# Current spreading below a JFET opening: the equipotential mouth

## The result and its premises

A trench JFET cell has period $p$. A straight channel of width $a$ opens into the drift layer at $y=0$. Set $\alpha=a/p$ and $s=\sin(\pi\alpha/2)$.

Conventions:

- $x$ runs across the cell, with $x=0$ on the channel midline. The drift layer is at $y>0$, the channel at $y<0$.
- $J$ is the mean current density in the drift layer. Conventional current flows from the drift layer into the channel.
- Specific resistance is voltage divided by $J$, so it refers to the full cell area.
- Drift and channel have uniform resistivities $\rho$ and $\rho_c$. Trench walls and the shoulders beside the mouth carry no normal current.
- Channel length $L$ and drift thickness $t$ are taken as long: the non-uniform flow near the mouth is computed for semi-infinite regions.

With an equipotential mouth, the drift layer has the specific resistance

$$R_{\rm drift}=\rho t+\frac{\rho p}{\pi}\ln\frac1s .$$

The assumption examined here is the equipotential mouth.

## Where the assumption enters

Let $z=x+iy$. The map $\zeta=\sin(\pi z/p)$ takes the half-strip $|x|<p/2,\ y>0$ to the upper half-plane. The mouth becomes $|\zeta|<s$ on the real axis.

Now impose $\phi=0$ on the mouth. With insulating boundaries elsewhere, the potential is

$$\phi=\frac{\rho Jp}{\pi}\,\mathrm{Im}\,\arcsin\frac{\sin(\pi z/p)}{s}.$$

On the midline this is $(\rho Jp/\pi)\,\mathrm{arsinh}[\sinh(\pi y/p)/s]$. For large $y$ it tends to $\rho J[y+(p/\pi)\ln(1/s)]$, which is the stated result.

The same solution fixes the current density through the mouth:

$$j_0(x)=J\,\frac{\cos(\pi x/p)}{\sqrt{s^2-\sin^2(\pi x/p)}} .$$

It diverges at both edges. A channel of finite resistivity has to carry this non-uniform current, and doing so requires a lateral field inside the channel. The mouth is then not an equipotential. The assumption is the limit $r\to0$ of

$$r=\frac{\rho_c}{\rho}.$$

## Dropping it: one functional for both sides

Write the total specific resistance as

$$R=\rho t+\frac{\rho_cL}{\alpha}+\frac{\rho p}{\pi}F(r),\qquad F(0)=\ln\frac1s .$$

Let $j(x)$ be any even mouth current with $\int j\,dx=Jp$. Define its Fourier moments, with integrals over the mouth:

$$d_n=\frac1{Jp}\int j\cos\frac{2\pi nx}{p}\,dx,\qquad c_n=\frac1{Jp}\int j\cos\frac{2\pi nx}{a}\,dx .$$

**Drift side.** At $y=0$ the normal current density has magnitude $J[1+2\sum d_n\cos(2\pi nx/p)]$, with zero on the shoulders. Mode $n$ decays as $e^{-2\pi ny/p}$. Its lateral and vertical components together give $|j|^2=4J^2d_n^2e^{-4\pi ny/p}$. Integrate over the half-strip and divide by $J^2p$:

$$\rho\int_0^\infty4d_n^2e^{-4\pi ny/p}\,dy=\frac{\rho p}{\pi}\frac{d_n^2}{n}.$$

**Channel side.** The mean density is $J/\alpha$ and the mode amplitude is $2Jc_n/\alpha$. The same integral over width $a$ gives $(\rho_cp/\pi)\,c_n^2/n$.

Modes are orthogonal to each other and to the uniform flow, so the dissipations add. Thomson's principle applies to ohmic conduction at fixed total current: the actual flow has the least dissipation among divergence-free flows that respect the insulating walls. Hence

$$F(r)=\min_j\{D[j]+r\,C[j]\},\qquad D=\sum_{n\ge1}\frac{d_n^2}{n},\quad C=\sum_{n\ge1}\frac{c_n^2}{n}.$$

At $r=0$ the minimiser is $j_0$, with $D[j_0]=\ln(1/s)$.

## The first correction

Put $j=j_0+h$, where $h$ has zero net current. The potential belonging to $j_0$ is constant on the mouth, so its work against $h$ vanishes. The cross term in $D$ is therefore zero:

$$D[j_0+h]=\ln\frac1s+D[h].$$

A change of the mouth current thus costs the drift side a second-order amount. The first-order term is the channel dissipation of the unperturbed current:

$$F(r)=\ln\frac1s+\kappa r+O(r^2),\qquad \kappa=C[j_0].$$

The bounds below prove the order of the remainder. In resistance units,

$$\boxed{\;\Delta R_1=\frac{\rho_c\,p}{\pi}\,\kappa(\alpha)\;}$$

The drift resistivity has cancelled. Since a channel piece of length $\ell$ contributes $\rho_c\ell/\alpha$, the correction equals an added channel length

$$\ell=\frac{\kappa a}{\pi}.$$

**Evaluating $\kappa$.** Substitute $\sin(\pi x/p)=s\sin\theta$. Then $j_0\,dx=(Jp/\pi)\,d\theta$, and

$$c_n=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos\!\left[\frac{2n}{\alpha}\arcsin(s\sin\theta)\right]d\theta .$$

For large $n$ the two ends dominate. Near $\theta=\pi/2-\varepsilon$ the phase is $\pi n-n\varepsilon^2\tan(\pi\alpha/2)/\alpha$ to second order in $\varepsilon$. The Fresnel integral then gives

$$c_n^2\simeq\frac{\alpha}{2\pi n\tan(\pi\alpha/2)} .$$

The terms $c_n^2/n$ fall as $1/n^2$, so $\kappa$ is finite despite the divergent edge current. For the numbers below, the first 40 terms are summed with $c_n$ from an 80-point midpoint rule in $\theta$. The remaining terms are replaced by this leading form.

## Bounds on the full correction

Let $\Delta F=F(r)-\ln(1/s)$.

### Upper bound

Let $j_u=J/\alpha$ be the uniform mouth current. It has $C[j_u]=0$. Its drift moments are $d_n=\sin(\pi n\alpha)/(\pi n\alpha)$, so its excess drift cost is

$$U=\sum_{n\ge1}\frac{\sin^2(\pi n\alpha)}{\pi^2\alpha^2n^3}-\ln\frac1s .$$

Use the trial current $(1-\lambda)j_0+\lambda j_u$. The vanishing cross term gives

$$\Delta F\le\lambda^2U+r(1-\lambda)^2\kappa .$$

The right side is least at $\lambda=r\kappa/(U+r\kappa)$:

$$\Delta F\le\frac{r\kappa}{1+r\kappa/U}.$$

### Lower bound

Let $M$ be the smallest integer with $M\ge p/a$. The claim is $C[h]\le M\,D[h]$.

1. Let $c_n$ now be the channel moments of $h$. Take the function
$$\chi=\sum_{n=1}^{N}\frac{c_n}{n}\cos\frac{2\pi nx}{a}\,e^{-2\pi ny/a}$$
throughout the drift half-strip.
2. Let $C_N$ be the partial sum of $C[h]$. Then $\int\chi h\,dx=JpC_N$.
3. Over a strip of width $a$, $\int|\nabla\chi|^2dx\,dy=\pi C_N$. The function is mirror-symmetric about every multiple of $a/2$. Each half of the drift cell is covered by $M$ strips of width $a/2$, so the integral over the cell is at most $M\pi C_N$.
4. The drift flow driven by $h$ has $\int|\mathbf j|^2dx\,dy=J^2p^2D[h]/\pi$.
5. Gauss's theorem turns the mouth integral in step 2 into a volume integral of $\nabla\chi\cdot\mathbf j$, up to sign. The Cauchy–Schwarz inequality gives
$$J^2p^2C_N^2\le M\pi C_N\,\frac{J^2p^2D[h]}{\pi}.$$
6. Therefore $C_N\le M\,D[h]$. Let $N\to\infty$.

Replace $D[h]$ by $C[h]/M$ in the minimisation. For each $n$, the least value of $h_n^2/M+r(c_n+h_n)^2$ over $h_n$ is $rc_n^2/(1+Mr)$, where $c_n$ now belongs to $j_0$ and $h_n$ to $h$. Summing with weight $1/n$,

$$\boxed{\;\frac{r\kappa}{1+Mr}\le\Delta F\le\frac{r\kappa}{1+r\kappa/U}\;}$$

Both bounds have slope $\kappa$ at $r=0$ and differ from $r\kappa$ by terms of order $r^2$. This proves the first correction. The upper bound also shows that $r\kappa$ overestimates the full correction for every $r>0$.

## A separate check: equal resistivities

At $r=1$ the channel and drift form one uniform conductor with a step in width. Map half the cell to the upper half $w$-plane by

$$\frac{dz}{dw}=\frac{p}{2\pi}\,\frac1w\sqrt{\frac{w-1}{w-b}},\qquad b=\frac1{\alpha^2},$$

with $z$ turned so that the strip axis is real. The channel end is $w=0$, the drift end is $w=\infty$, and the shoulder is $1<w<b$. The potential is $(\rho Jp/2\pi)\ln|w|$.

Subtract the one-dimensional drops measured along the two side walls. Put $w=b/(1-q^2)$ on the drift wall and $w=1-q^2$ on the channel wall. The two integrals combine into

$$F(1)=\ln\frac1\alpha-(1-\alpha^2)\int_0^1\frac{g-q}{g(g+q)}\,dq,\qquad g=\sqrt{1-\alpha^2+\alpha^2q^2}.$$

The integral gives

$$F(1)=\ln\frac{1-\alpha^2}{4\alpha}+\frac12\left(\alpha+\frac1\alpha\right)\ln\frac{1+\alpha}{1-\alpha}.$$

This value uses neither $\kappa$ nor $U$, so it tests the bounds independently.

## Size in a trench JFET cell

The cell is a model doped semiconductor with the layout of a SiC trench JFET. All its parameters are assumed, and the results belong to the model.

| Assumed quantity | Drift layer | Channel |
|---|---:|---:|
| Electron density (cm⁻³) | 10¹⁶ | 10¹⁷ |
| Mobility (cm² V⁻¹ s⁻¹) | 800 | 500 |
| Length along current (nm) | 10000 | 1500 |
| Width per cell (nm) | 1800 | 600 |

The channel width is its conducting width. The resistivity is $1/(en\mu)$, with $e$ the elementary charge, $n$ the electron density and $\mu$ the mobility. This gives 0.780 Ω cm for the drift layer and 0.125 Ω cm for the channel. Their ratio is $r=$ 0.160.

Here $\alpha=1/3$, $s=1/2$ and $M=3$. In the sum for $U$, $\sin^2(\pi n/3)$ is $3/4$ unless 3 divides $n$, when it is zero. Therefore

$$U=\frac{13\,\zeta(3)}{2\pi^2}-\ln2 .$$

The constants are $\kappa=$ 0.136 and $U=$ 0.0985.

**Resistances.**

- Equipotential spreading term: 3.10 × 10⁻⁵ Ω cm².
- First correction $\Delta R_1$: 9.71 × 10⁻⁷ Ω cm², or 3.13 % of the spreading term.
- Added channel length $\ell$: 25.9 nm.
- Bounds on the full correction: 2.12 % to 2.57 % of the spreading term.

The one-dimensional drift and channel terms and the equipotential spreading term sum to 8.67 × 10⁻⁴ Ω cm². The first correction is 0.112 % of that sum.

The table gives the dependence on the resistivity ratio at the same geometry, for an assumed ratio $r=$ 0.05, for the ratio of the model cell and for equal resistivities:

| $r$ | Lower bound on $\Delta F$ | Upper bound on $\Delta F$ | First order $r\kappa$ |
|---:|---:|---:|---:|
| 0.05 | 0.00590 | 0.00635 | 0.00679 |
| 0.160 | 0.0147 | 0.0178 | 0.0217 |
| 1 | 0.0339 | 0.0571 | 0.136 |

At $r=1$ the width-step solution gives $\Delta F=$ 0.0566, which lies between the bounds. First order gives 0.136 there, because it keeps the edge-crowded current $j_0$ while the actual flow redistributes.

$\Delta F$ is plotted against the resistivity ratio $r$ through its two bounds and its first-order value, with $\alpha=1/3$ held fixed. All three curves leave the origin with the same slope, but the first-order line soon rises well above the upper bound. The width-step solution at $r=1$ lies just below the upper bound, and the vertical line marks the model cell at $r=$ 0.160.

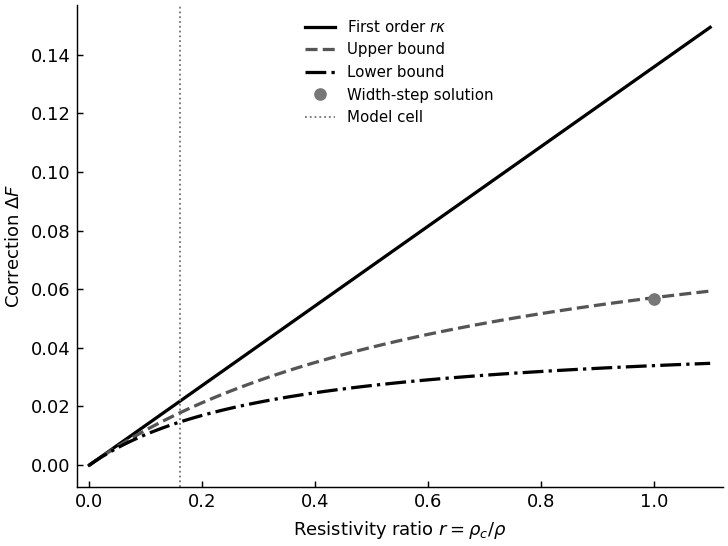

For the model cell, the equipotential formula gives too low a spreading resistance. The shortfall is positive and lies within the bounds above. Adding $\rho_cp\kappa/\pi$ gives the first-order value, and the upper bound $r\kappa/(1+r\kappa/U)$ includes part of the redistribution.